# Why does a single Dirac cone antilocalise with α = −1/2?

I model a gated Bi₂Se₃ film as two decoupled Dirac surfaces around an insulating interior. Its sheet conductance should follow

$$\sigma(B)-\sigma(0)=\alpha\frac{e^2}{\pi h}\left[\psi\!\left(\tfrac12+x\right)-\ln x\right],\qquad x=\frac{B_\phi}{B},\quad B_\phi=\frac{\hbar}{4el_\phi^2},$$

with digamma function $\psi$, dephasing length $l_\phi$ and $\alpha=-1$. What is the smallest model giving this, and what does a gap change?

## Answer

Three angular modes suffice.

**Model.** Take $H=\hbar v(k_x\sigma_x+k_y\sigma_y)+\tfrac12\Delta\sigma_z$, with Fermi energy $E_F>\Delta/2$ and $m=\Delta/2E_F\ge0$. Assume degenerate electrons and weak scalar white-noise disorder, with lifetime $\tau$, $\ell=v_F\tau$ and $k_F\ell\gg1$. The Fermi-surface spinor in direction $\theta$ is

$$u(\theta)=(\sqrt a,\ \sqrt b\,e^{i\theta}),\qquad a,b=\tfrac12(1\pm m).$$

Its Berry phase has magnitude $2\pi b=\pi(1-\Delta/2E_F)$.

**Three modes.** The Cooperon is the ladder in which the pair $\mathbf k,-\mathbf k$ scatters together. One rung, $\theta\to\theta-\chi$, normalised to the total scattering rate, is

$$\frac{(a+be^{i\chi})^2}{a^2+b^2}=\sum_{n=0}^2w_ne^{in\chi},\qquad (w_0,w_1,w_2)=\frac{(a^2,\,2ab,\,b^2)}{a^2+b^2}.$$

Expanding $u(\theta)\otimes u(\theta+\pi)$ identifies $n=0,1,2$ as ↑↑, singlet and ↓↓. Between rungs, a pair with total wave vector $q$ along $x$ propagates with $1/(1+iQ\cos\theta)$, where $Q=q\ell$. Its matrix is

$$P_{nn'}=\frac1s\left(\frac{-iQ}{1+s}\right)^{|n-n'|},\qquad s=\sqrt{1+Q^2}.$$

With $W=\mathrm{diag}(w_n)$ the ladder sums to $\Gamma=(1-WP)^{-1}W$. At $Q=0$, $\Gamma_{nn}=1/r_n$, with mode gaps $r_n=1/w_n-1$.

At Berry phase $\pi$, $W=\mathrm{diag}(\tfrac12,1,\tfrac12)$, so only the singlet is gapless. Inversion gives

$$\Gamma_{11}=1+\frac{s}{Q^2}\simeq\frac1{Q^2}\qquad(Q\ll1).$$

**Conductivity.** For a gapless mode $n$, the Kubo formula with one Cooperon (the Hikami boxes) reads

$$\delta\sigma=\frac{e^2\hbar}{2\pi}\left(-\frac{\eta^2v_F^2}{2}\right)\frac{2\tau^2}{\hbar^2}\,(-1)^nf_n\int\frac{d^2q}{(2\pi)^2}\,\Gamma_{nn}.$$

- The bracket averages two opposite velocities, each enhanced by $\eta=1/(1-\langle\cos\chi\rangle)=1/(1-w_1/2)$.
- $2\tau^2/\hbar^2$ comes from four Green functions and the rung strength.
- $(-1)^n$ is $e^{in\chi}$ at backscattering.
- $f_n=1-\tfrac12(w_{n-1}+w_{n+1})$, with $w_{-1}=0$, includes the two boxes with an extra impurity line.

The singlet is odd, with $\eta=2$ and $f_1=\tfrac12$. Integrating over $1/L<q<1/\ell$ for sample size $L\gg\ell$,

$$\delta\sigma=\frac{e^2}{\pi h}\ln\frac L\ell,\qquad \frac{d\sigma}{d\ln L}=+\frac{e^2}{\pi h}.$$

**Field.** Let a perpendicular field $B>0$ act on the orbits alone, with $\ell\ll l_\phi\ll L$ and $4eB\ell^2/\hbar\ll1$. Then $q^2\to(4eB/\hbar)(N+\tfrac12)+l_\phi^{-2}$, with $2eB/h$ states per area in each Landau level $N$. Subtracting the zero-field integral,

$$\sigma(B)-\sigma(0)=\frac{e^2}{2\pi h}\lim_{M\to\infty}\left[\sum_{N=0}^{M-1}\frac1{N+\frac12+x}-\ln\frac{M+x}{x}\right]=-\frac{e^2}{2\pi h}\left[\psi\!\left(\tfrac12+x\right)-\ln x\right].$$

This is your general formula with $\alpha=-\tfrac12$. Two decoupled surfaces with equal $l_\phi$ add to $\alpha=-1$.

For assumed $l_\phi=300$ nm and $\ell=10$ nm, $B_\phi=1.83$ mT. At 50 mT the model film's conductance changes by $-0.482\,e^2/h$.

**Gap.** For $\Delta>0$,

$$r_1=\frac{2m^2}{1-m^2},\qquad r_0=\left(\frac{1-m}{1+m}\right)^2.$$

With assumed $E_F=100$ meV and two assumed gaps:

| $\Delta$ (meV) | Berry phase$/\pi$ | $r_1$ | $r_0$ |
|---|---|---|---|
| 0 | 1 | 0 | 1 |
| 20 | 0.90 | 0.0202 | 0.669 |
| 180 | 0.10 | 8.53 | 0.00277 |

The singlet's gap cuts off its logarithm, and beyond $m=\tfrac13$ the even mode $n=0$ has the smaller gap. As $m\to1$, keeping $k_F\ell\gg1$, $W\to\mathrm{diag}(1,0,0)$, $\eta=f_0=1$ and $\Gamma_{00}=s/(s-1)\simeq2/Q^2$. The Kubo formula then gives the opposite logarithm: weak localisation, with $\alpha=+\tfrac12$ per surface.

The passage from antilocalisation to localisation shows in the two mode gaps, plotted here on a logarithmic scale against $m=\Delta/2E_F$, the only parameter they depend on. The singlet gap $r_1$ vanishes as $m\to0$, where $\alpha=-\tfrac12$, and the even mode's gap $r_0$ vanishes as $m\to1$, where $\alpha=+\tfrac12$. The curves cross at $m=\tfrac13$ with $r_0=r_1=\tfrac14$, so in between neither mode is gapless.

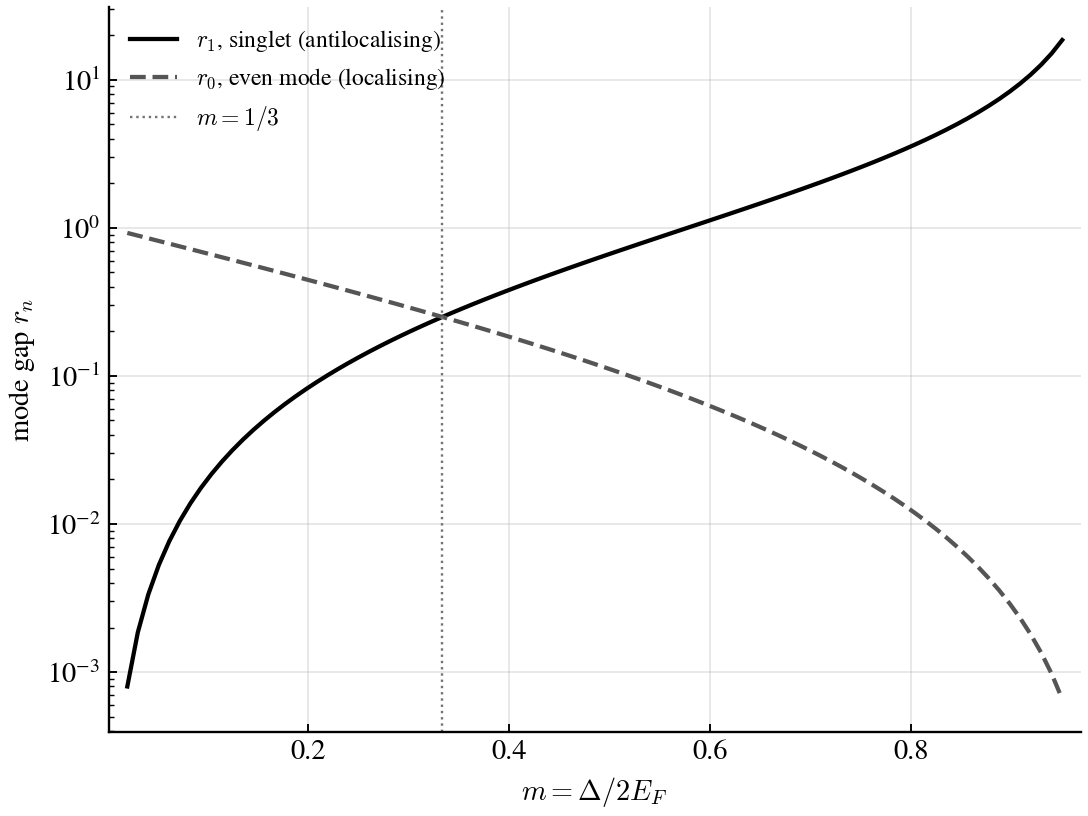

